# Electron cooling by metal vapour: a trace formula used beyond its range

The first estimate in this section is **wrong**. It applies a formula derived for a trace of metal vapour to an argon inductively coupled plasma in which aluminium already supplies most of the ions. The particle balance exposes the error and then gives the correct temperature.

## Model and particle balance

The index $j=g$ denotes the process gas and $j=m$ the metal. The electron temperature $T$ stands for the energy $k_BT_e$ and is quoted in eV. The premises are these.

1. The plasma is steady and quasi-neutral, with Maxwellian electrons of density $n_e$ in a volume $V$.
2. The neutral densities $n_g$ and $n_m$ are uniform and prescribed. The density $n_m$ counts the metal atoms that remain neutral in the running discharge, and $n_g$ stays fixed when metal is added.
3. Singly charged ions are made by electron impact, with rate coefficients $K_j=K_{j0}\exp(-E_j/T)$, where $K_{j0}$ and $E_j$ are constants and $E_m<E_g$. The model contains no other ionisation channel, no charge transfer and no volume recombination.
4. Each ion species, of mass $M_j$ and density $n_j^+$, leaves at its own Bohm speed $u_j=\sqrt{T/M_j}$ through an effective area $A_{\rm eff}$. The length $d_{\rm eff}=V/A_{\rm eff}$ is the same for both species and independent of temperature and composition.

Equating creation and loss for each species gives $n_en_jK_jV=n_j^+u_jA_{\rm eff}$. The share of the positive charge carried by species $j$ is therefore

$$
f_j(T)=\frac{n_j^+}{n_e}=\frac{n_jK_jd_{\rm eff}}{u_j}\propto n_j\,T^{-1/2}e^{-E_j/T}. \tag{1}
$$

Quasi-neutrality requires the shares to add to one:

$$
f_g+f_m=1,\qquad\text{that is,}\qquad \sum_j\frac{n_jK_j}{u_j}=\frac{1}{d_{\rm eff}}. \tag{2}
$$

The electron density has cancelled, so Eq. (2) fixes $T$. At its solution the ratio of metal ions to gas ions is

$$
R(T)=\frac{f_m}{f_g}=\frac{n_mK_m/u_m}{n_gK_g/u_g}=\frac{n_mK_{m0}}{n_gK_{g0}}\sqrt{\frac{M_m}{M_g}}\;e^{(E_g-E_m)/T}. \tag{3}
$$

The logarithmic slope of each share follows from Eq. (1):

$$
a_j(T)=\frac{d\ln f_j}{dT}=\frac{E_j-T/2}{T^2}. \tag{4}
$$

Here $E_j$ comes from the rate coefficient and $-T/2$ from the Bohm speed. We work in the range $T<2E_m$, where both shares rise with $T$. Let $T_0$ be the temperature without metal, defined by $f_g(T_0)=1$ and taken to lie in this range. We write $R_0=R(T_0)=f_m(T_0)$.

For the example, the given argon density is $n_g=$ 10²¹ m⁻³ and the given aluminium density is $n_m=$ 2.5 × 10¹⁹ m⁻³. The masses are $M_g=$ 40 amu and $M_m=$ 27 amu. The remaining values are assumed parameters of the model:

| Assumed parameter | Gas | Metal |
|---|---|---|
| $K_{j0}$ (m³/s) | 5 × 10⁻¹⁴ | 10⁻¹³ |
| $E_j$ (eV) | 16 | 6 |
| $d_{\rm eff}$ (m) | 0.1 | 0.1 |

All numerical results below belong to this model. Without metal, Eq. (2) gives $T_0=$ 2.07 eV.

## The wrong attempt

**The reasoning in this subsection is faulty, and its answer is wrong.**

The aluminium density is 2.5 % of the argon density. Treat the metal, on that ground, as a small perturbation, and put $T=T_0+\delta$. Expand the gas term to first order in $\delta$, and evaluate the metal term at the unperturbed temperature:

$$
f_g\approx1+a_g(T_0)\,\delta,\qquad f_m\approx R_0. \tag{5}
$$

Substitution in Eq. (2) gives $a_g\delta+R_0=0$, so the shift is

$$
\delta_{\rm lin}=-\frac{R_0}{a_g(T_0)}=-\frac{R_0T_0^2}{E_g-T_0/2}. \tag{6}
$$

The coefficient $T_0^2/(E_g-T_0/2)$ equals 0.288 eV, and Eq. (3) gives $R_0=$ 5.09. Hence $\delta_{\rm lin}=$ −1.46 eV, and the electron temperature is reported as

$T_{\rm lin}=T_0+\delta_{\rm lin}=$ 0.610 eV **(wrong)**.

## The symptom

The answer is positive and lies below $T_0$, so its sign does not reveal the error. Substitution in the unexpanded balance does. At $T_{\rm lin}$, Eq. (1) gives

$f_g+f_m=$ 0.00902,

where Eq. (2) demands 1. The ions that electrons at this temperature can sustain fall short of neutralising them by a factor of 111. The reported temperature does not describe a steady state.

Two further signs appear without this substitution. First, Eq. (5) assigns the gas the share $f_g=1-R_0=$ −4.09, which is a negative density of argon ions. It assigns the metal more ions than there are electrons.

Second, Eq. (6) is linear in $n_m$ and drives the temperature through zero at

$$
R_0=\frac{E_g-T_0/2}{T_0}.
$$

In the example this value is 7.21, reached at $n_m=$ 3.54 × 10¹⁹ m⁻³, which is 1.42 times the given density. Beyond it the formula predicts a negative temperature.

## The faulty line

The fault lies in Eq. (5), and in the ground offered for it. The balance weights each neutral density with $K_j/u_j$, so the size of the perturbation is $R_0$ and not $n_m/n_g$. The exponential in Eq. (3) equals 124 at $T_0$, and the whole weighting turns a density ratio of 0.025 into $R_0=$ 5.09.

Since $R(T)$ grows as the plasma cools, the metal's share $R/(1+R)$ in the cooled plasma is at least $R_0/(1+R_0)=$ 0.84. The numbers of the attempt itself thus show that aluminium supplies most of the ions.

To see what Eq. (5) discards, carry each expansion one term further, with the slopes evaluated at $T_0$:

$$
f_g=1+a_g\delta+b_g(a_g\delta)^2+\dots,\qquad f_m=R_0\,(1+b_ma_g\delta+\dots),
$$

where

$$
b_g=\frac12\left(1+\frac{a_g'}{a_g^2}\right),\qquad a_g'=-\frac{2E_g}{T_0^3}+\frac{1}{2T_0^2},\qquad b_m=\frac{a_m}{a_g}.
$$

The term in $b_g$ is the curvature of the gas share, which has to level off because it cannot become negative. The term in $b_m$ is the fall of the metal's own ionisation as the electrons cool.

With $a_g\delta=-R_0$, the first dropped term in $f_g$ has a magnitude $b_gR_0$ times that of the linear term kept. The first dropped term in $f_m$ has a magnitude $b_mR_0$ times that of the constant kept. In the example these ratios are 1.82 and 1.69. Both discarded terms exceed the retained ones.

Solving Eq. (2) to second order gives

$$
\delta=-\frac{R_0T_0^2}{E_g-T_0/2}\left[1+(b_g-b_m)R_0+O(R_0^2)\right]. \tag{7}
$$

Equation (6) is therefore the correct leading term for $R_0\ll1$. The slip is its use at an $R_0$ for which the expansions have broken down.

## The mended derivation

### The balance without expansion

Define $\Delta=1/T-1/T_0$, which is positive for a cooled plasma. Dividing Eq. (1) by its value at $T_0$ gives

$$
f_g=\sqrt{\frac{T_0}{T}}\,e^{-E_g\Delta},\qquad f_m=R_0\sqrt{\frac{T_0}{T}}\,e^{-E_m\Delta},
$$

and Eq. (2) becomes

$$
\sqrt{\frac{T_0}{T}}\left(e^{-E_g\Delta}+R_0\,e^{-E_m\Delta}\right)=1. \tag{8}
$$

The left side tends to zero as $T\to0$, rises monotonically up to $T_0$ by Eq. (4), and equals $1+R_0$ there. For every $R_0>0$ it therefore has a single root in $0<T<T_0$. Adding metal cools the electrons, and no finite amount brings their temperature to zero.

Equation (8) is linear in $R_0$, so the amount of metal needed for a chosen temperature is explicit:

$$
R_0=\sqrt{\frac{T}{T_0}}\,e^{E_m\Delta}-e^{-(E_g-E_m)\Delta}. \tag{9}
$$

Solving for $T$ at $R_0=$ 5.09 gives the mended result,

$T=$ **1.26 eV**, with a shift $\delta=$ −0.819 eV.

The ion ratio at this temperature is $R=R_0e^{(E_g-E_m)\Delta}=$ 118, and aluminium makes up 99.2 % of the ions.

Inserting this $R$ in Eq. (6) in place of $R_0$ is no repair: it gives a temperature of −32.0 eV. The relation between the temperature and the actual ion ratio follows from $f_g=1/(1+R)$ and reads

$$
E_g\Delta+\tfrac12\ln\frac{T}{T_0}=\ln(1+R). \tag{10}
$$

The ion ratio enters through $\ln(1+R)$, which reduces to $R$ for $R\ll1$. In the example $\ln(1+R)=$ 4.78.

### The response to further metal

Differentiate Eq. (2) at fixed $n_g$. Because $f_m$ is proportional to $n_m$,

$$
(a_gf_g+a_mf_m)\,dT+f_m\,d\ln n_m=0,
$$

with the slopes now taken at the actual temperature. Division by $f_g$ and use of Eq. (4) give

$$
\frac{dT}{d\ln n_m}=-\frac{R\,T^2}{(E_g-T/2)+R\,(E_m-T/2)}. \tag{11}
$$

For $R\ll1$ the first bracket controls the denominator. To leading order $R=R_0\propto n_m$, and integration from $n_m=0$ returns Eq. (6).

For $R\to\infty$ the second bracket controls it, $R$ cancels, and the slope tends to $-T^2/(E_m-T/2)$. The cooling then depends on the factor by which $n_m$ is raised, and the metal's energy $E_m$ has replaced $E_g$. In the example Eq. (11) gives −0.286 eV, and the limiting form gives −0.293 eV. The linear formula has $dT/d\ln n_m=\delta_{\rm lin}=$ −1.46 eV.

### The expansion suited to a metal-dominated plasma

When $R\gg1$, the gas is the small addition. Start from the temperature $T_m$ at which the metal alone satisfies the balance, $f_m(T_m)=1$:

$$
E_m\left(\frac1{T_m}-\frac1{T_0}\right)+\tfrac12\ln\frac{T_m}{T_0}=\ln R_0. \tag{12}
$$

At $T_m$ the gas term is $f_g=1/R(T_m)$. Repeating the step from Eq. (5) to Eq. (6) with the two species exchanged gives

$$
T-T_m\approx-\frac{1}{R(T_m)}\,\frac{T_m^2}{E_m-T_m/2}. \tag{13}
$$

In the example $T_m=$ 1.258 eV, and the expansion parameter is $1/R(T_m)=$ 0.0086. Equation (13) gives a correction of −2.5 meV. The corrected temperature, 1.255 eV, is to be compared with the root of Eq. (8), 1.255 eV.

## The size of the error

At the given aluminium density, the wrong attempt overstates the cooling by a factor of 1.79. Its temperature is too low by 0.646 eV, or 51 % of the correct value.

The Bohm speeds vary as $\sqrt T$ and come out too low by 30 %. The rate coefficients depend exponentially on $1/T$, so that

$$
\frac{K_m(T)}{K_m(T_{\rm lin})}=\exp\left[E_m\left(\frac1{T_{\rm lin}}-\frac1T\right)\right].
$$

At a given electron density, the ionisation frequency $n_eK_m$ of an aluminium atom is consequently underestimated by a factor of 158.

The table shows how the error develops with the metal density, all other inputs being fixed. The share $f_m$, the temperature $T$ and the shift $\delta$ come from Eq. (8), and $T_{\rm lin}$ comes from Eq. (6).

| $n_m$ (m⁻³) | $R_0$ | $f_m$ | $T$ (eV) | $T_{\rm lin}$ (eV) | $\delta_{\rm lin}/\delta$ |
|---|---|---|---|---|---|
| 5 × 10¹⁷ | 0.102 | 0.098 | 2.045 | 2.045 | 1.00 |
| 5 × 10¹⁸ | 1.02 | 0.689 | 1.787 | 1.782 | 1.02 |
| 10¹⁹ | 2.04 | 0.908 | 1.562 | 1.489 | 1.14 |
| 2.5 × 10¹⁹ | 5.09 | 0.992 | 1.255 | 0.610 | 1.79 |
| 5 × 10¹⁹ | 10.2 | 0.999 | 1.083 | -0.855 | 2.96 |

In the second row the linear shift is in error by just 1.8 %, although $R_0$ is near one. This agreement results from a cancellation. At that row's $T_{\rm lin}$, Eq. (5) gives $f_g=$ -0.02 and $f_m=$ 1.02, whereas the unexpanded Eq. (1) gives 0.30 and 0.68. The two shares are separately wrong, but for the assumed parameters their errors nearly cancel in the sum, so $T_{\rm lin}$ nearly satisfies Eq. (2).

The cancellation does not persist in the later rows. The true cooling is less than $T_0$, while $|\delta_{\rm lin}|$ is proportional to $n_m$, so the ratio $\delta_{\rm lin}/\delta$ grows without bound as metal is added.

Under the four premises and the condition $T_0<2E_m$, Eq. (8) determines the temperature at any metal density. Equation (6) is its limit for $R_0\ll1$, and Eqs. (12) and (13) are its limit for $R\gg1$. The aluminium–argon plasma of the example belongs to the second limit.

The electron temperature from Eqs. (8), (6) and (12) is plotted against the aluminium density, with $n_g=$ 10²¹ m⁻³ and all other inputs fixed. The straight line $T_{\rm lin}$ stays close to the full solution up to about $R_0=1$, at $n_m=$ 4.9 × 10¹⁸ m⁻³, then falls away and crosses zero at 3.54 × 10¹⁹ m⁻³. The full solution instead flattens and approaches the metal-only temperature $T_m$ from below, and at the density of the example the two nearly coincide.

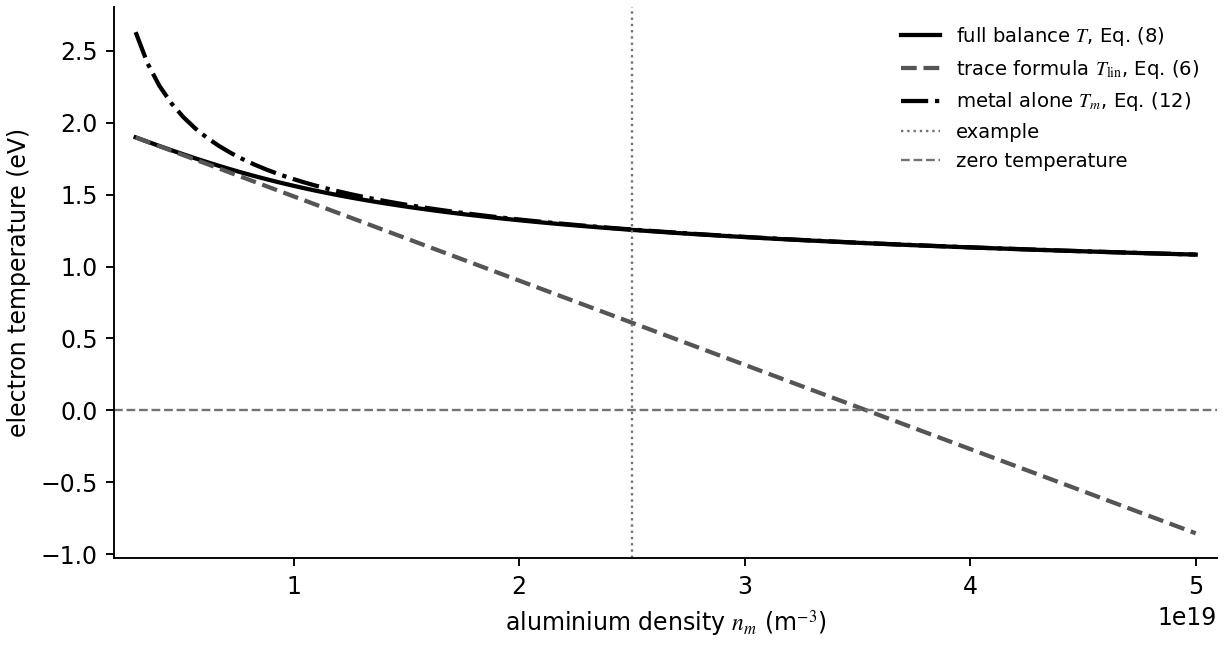

